# Principal angle and azimuth of a metal: response to permittivity and immersion

## Statement

A plane wave with time factor $e^{-i\omega t}$ falls at angle $\theta$ from a transparent ambient of index $n$ onto a flat, homogeneous, isotropic half-space of permittivity $\varepsilon_m$. Both media are nonmagnetic. Put $\varepsilon=\varepsilon_m/n^2$, with $\operatorname{Im}\varepsilon>0$, and take $q=\sqrt{\varepsilon-\sin^2\theta}$ in the first quadrant. Write $r_p/r_s=\tan\psi\,e^{-i\Delta}$.

At a **principal angle** $\theta_P$, $\Delta=90^\circ$; the **principal azimuth** $\psi_P$ is $\psi$ there. They obey

$$|\varepsilon-\sin^2\theta_P|=\sin^2\theta_P\tan^2\theta_P,\qquad 2\psi_P=\arg q(\theta_P).\tag{1}$$

How do they respond when one parameter changes? For a metal with $\varepsilon=-a+ib$ and $a,b>0$, the principal angle is unique, and:

- raising $a$ raises both angles;
- raising the loss $b$ raises $\theta_P$ and lowers $\psi_P$;
- raising $n$ at fixed $\varepsilon_m$ lowers $\theta_P$ and raises $\psi_P$.

## Proof of (1) and uniqueness

Take the Fresnel coefficients with the signs

$$r_s=\frac{\cos\theta-q}{\cos\theta+q},\qquad r_p=\frac{\varepsilon\cos\theta-q}{\varepsilon\cos\theta+q}.$$

Since $\varepsilon\cos\theta\pm q=(\cos\theta\pm q)(\sin^2\theta\pm q\cos\theta)$, setting $T=\sin\theta\tan\theta$ gives

$$\frac{r_p}{r_s}=\frac{T-q}{T+q}=\frac{T^2-|q|^2-2iT\operatorname{Im}q}{|T+q|^2}.$$

The imaginary part is negative, so $\Delta=90^\circ$ is equivalent to $|q|=T$. Then $q=Te^{i\varphi}$ and $r_p/r_s=-i\tan(\varphi/2)$, which proves (1).

For the metal, put $u=\sin^2\theta_P$, $x=a+u$ and $M=x^2+b^2$. In radians, (1) becomes

$$\ln\frac{u^2}{1-u}-\frac12\ln M=0,\qquad \psi_P=\frac\pi4-\frac14\arctan\frac bx.\tag{2}$$

The left side of the first equation runs from $-\infty$ to $+\infty$ on $0<u<1$. Because $x/M<1/u$, its slope satisfies

$$D=\frac2u+\frac1{1-u}-\frac xM>\frac1u,$$

so there is one root.

## Response by reasoning

Differentiating (2) gives

$$du=\frac{x\,da+b\,db}{MD},\qquad d\theta_P=\frac{du}{\sin2\theta_P},\qquad d\psi_P=\frac{b\,(da+du)-x\,db}{4M}.\tag{3}$$

**Real part.** For $da>0$ and $db=0$, all three differentials are positive.

**Loss.** For $db>0$ and $da=0$, $du$ is positive. The azimuth shift has the sign of $b^2/(MD)-x$, negative because $b^2<M$ and $1/D<u<x$. For $b\ll x$, doubling $b$ should nearly double the gap $45^\circ-\psi_P$ while hardly moving $\theta_P$.

**Immersion.** Here $da/a=db/b=-2\,dn/n$, so

$$du=-2K\frac{dn}{n},\qquad d\psi_P=\frac{b\,(u-K)}{2M}\frac{dn}{n},\qquad K=\frac{xa+b^2}{MD}.$$

As $0<K<1/D<u$, the angle falls and the azimuth rises. For $a\gg1$, scaling $a$ and $b$ together nearly preserves $b/x$, so $\psi_P$ should move little.

## Response by calculation

Represent an opaque copper layer at 700 nm by a model metal with assumed $a$ = 18 and $b$ = 2 at $n=1$; all results are the model's. Equation (2) gives $\theta_P$ = 77.40° and $\psi_P$ = 43.49°.

The table lists shifts in degrees for assumed changes, made one at a time, to first order from (3) and by solving (2) again.

| Change | $\delta\theta_P$, (3) | $\delta\theta_P$, (2) | $\delta\psi_P$, (3) | $\delta\psi_P$, (2) |
|---|---|---|---|---|
| $a$ to 20 | 0.609 | 0.568 | 0.158 | 0.143 |
| $a$ to 16 | -0.609 | -0.657 | -0.158 | -0.177 |
| $b$ to 4 | 0.064 | 0.095 | -1.495 | -1.473 |
| $b$ to 1 | -0.032 | -0.024 | 0.747 | 0.751 |
| $n$ to 1.05 | -0.555 | -0.550 | 0.007 | 0.007 |
| $n$ to 1.4 | -4.436 | -4.128 | 0.057 | 0.064 |

Every sign is as predicted. Doubling the loss multiplies the gap $45^\circ-\psi_P$ by 1.98 and moves the azimuth 16 times as far as the principal angle. Immersion at $n$ = 1.4 moves the principal angle 65 times as far as the azimuth.

The plot below follows both shifts as the ambient index rises from $n=1$, with the metal's own permittivity $\varepsilon_m$ held at $-18+2i$. The principal angle falls steadily, somewhat more slowly than the first-order line from (3). The azimuth stays almost flat, rising by only 0.064° at $n$ = 1.4, because immersion scales $a$ and $b$ together and nearly preserves $b/x$.

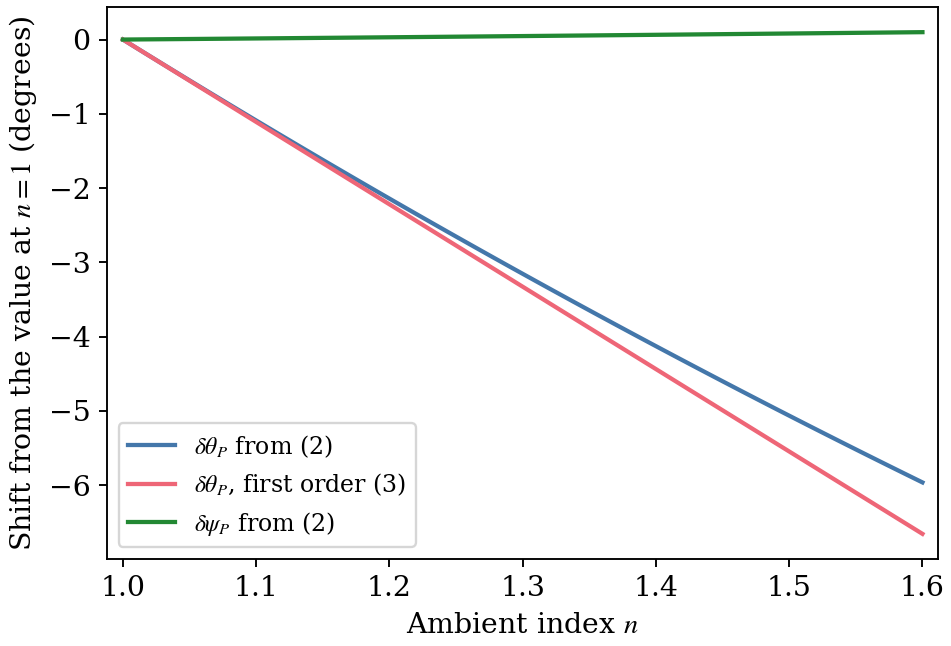

